# Why two cores with one density matrix can act differently

Beryllium has a core pair and a valence pair of electrons. How much must the valence pair know about the core? The curves use simple model orbitals. The dots in (d) come from four-electron calculations in a small Gaussian basis, with correlation inside each pair.

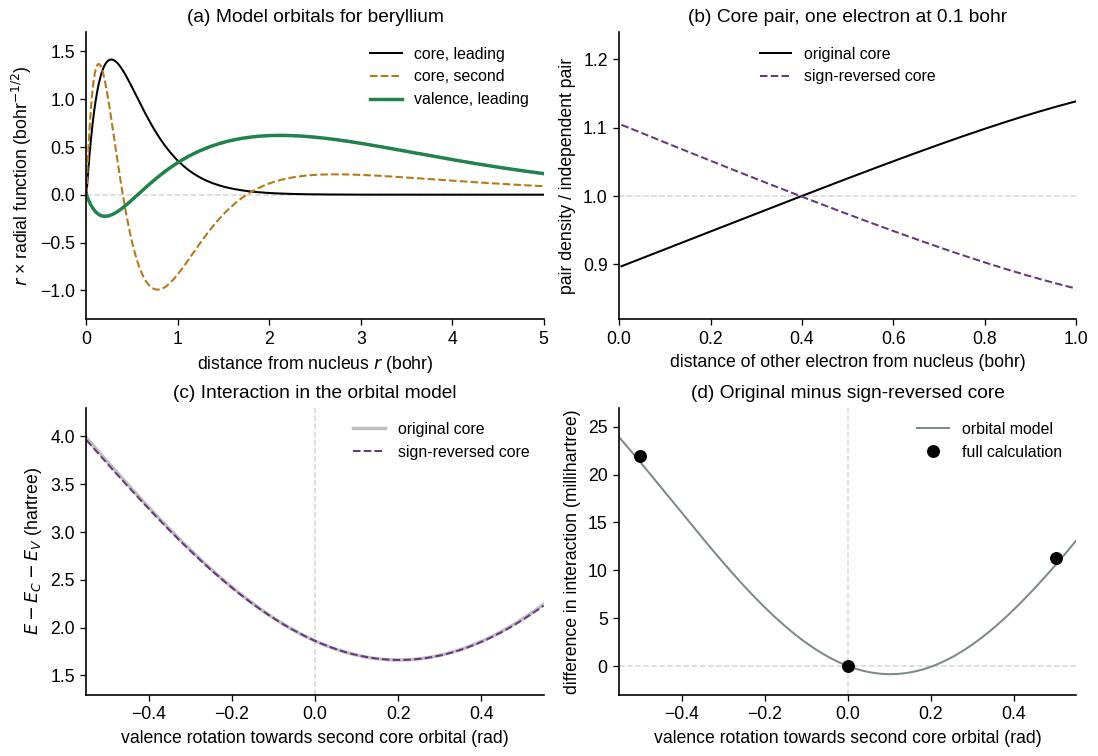

**Step 1: two cores.** Let $u_1$ and $u_2$ be the leading and second core orbitals, the black and dashed curves in (a). Write the spatial part of the core pair as

$$\Phi_\sigma=a_1u_1u_1+\sigma a_2u_2u_2,\qquad a_1\approx1,\quad a_2=0.022.$$

The original core has $\sigma=-1$. The artificial, sign-reversed core has $\sigma=+1$ and a higher energy. The one-particle density matrix contains only $a_1^2$ and $a_2^2$, so it is the same for both.

The pair density does contain the sign. With $x(r)=u_2(r)/u_1(r)$, its ratio to that of independent electrons is, to first order in $a_2$,

$$1+2\sigma a_2\,x(r)\,x(r').$$

This ties (b) to (a): the two lines in (b) must cross where the dashed orbital has its inner node. The size can be checked too. At 1 bohr, the dashed and black heights in (a) give $x\approx-2.3$, and $x(0.1)=1.33$. The predicted departure from one is $2(0.022)(1.33)(2.3)\approx0.13$, upwards for the original core. Compare the right edge of (b). In the original core, an electron near the nucleus makes its partner more likely to be farther out.

**Step 2: let the valence pair overlap the core space.** Put both valence electrons in

$$v=\cos\theta\,v_0+\sin\theta\,u_2,$$

where $v_0$ is the green orbital. Antisymmetry removes the $u_2$ part of $v$ wherever $u_2$ is already full. With bars marking spin down, the four-electron function is therefore

$$\Psi=a_1|u_1\bar u_1v\bar v|+\sigma a_2\cos^2\theta\,|u_2\bar u_2v_0\bar v_0|.$$

The part of its energy linear in $a_2$ comes from the coupling of these two determinants. It involves three repulsion integrals between the products $u_1u_2$ and $u_1v_0$:

$$\begin{aligned}
k_{cc}&=(u_1u_2|u_1u_2)=0.455,\\
k_{cv}&=(u_1u_2|u_1v_0)=-0.0946,\\
k_{vv}&=(u_1v_0|u_1v_0)=0.0227\ \text{hartree}.
\end{aligned}$$

The negative $k_{cv}$ fits (a): where the black curve is large, the dashed and green curves mostly have opposite signs.

Now subtract the pairs' own energies, $E_C$ and $E_V$. The core energy contains $2\sigma a_1a_2k_{cc}$. What remains, original minus reversed, is

$$\boxed{\begin{aligned}\Delta=4a_1a_2\big[&(1-\cos^4\theta)k_{cc}-\sin^2\theta\cos^2\theta\,k_{vv}\\&+2\sin\theta\cos^3\theta\,k_{cv}\big]\end{aligned}}$$

up to terms of third order in $a_2$. At $\theta=0$ it vanishes: a valence pair orthogonal to every occupied core orbital cannot tell the two cores apart.

**Step 3: test it.** Panel (c) shows the whole interaction, dominated by a part that does not depend on $\sigma$. The two curves almost coincide, so (d) plots their difference in thousandths of a hartree.

The first two terms of $\Delta$ are even in $\theta$ and the last is odd. At $\theta=\pm0.5$, the formula gives an even part of 16 millihartree and an odd part of magnitude 5.4. Read the two outer dots in (d): their mean tests the first number, half their difference the second. Both agree to within about one millihartree, although the full calculation has many more orbitals. The higher dot is on the left because $k_{cv}<0$. Reversing the arbitrary relative sign of $u_2$ and $v_0$ would mirror the panel.

The odd term has one more consequence. For small angles,

$$\Delta\approx4a_1a_2\left[2k_{cv}\theta+(2k_{cc}-k_{vv})\theta^2\right],$$

which has a second zero at $\theta\approx0.189/0.888=0.21$. Follow the grey curve in (d) to the right of the origin to find it. There the two cores give equal interactions although the valence orbital overlaps $u_2$. Equal energies at one angle therefore do not prove orthogonality; the overlaps themselves must be checked. Weighting them by core occupation would hide the problem, since the occupation falls as $a_2^2$ and $\Delta$ only as $a_2$.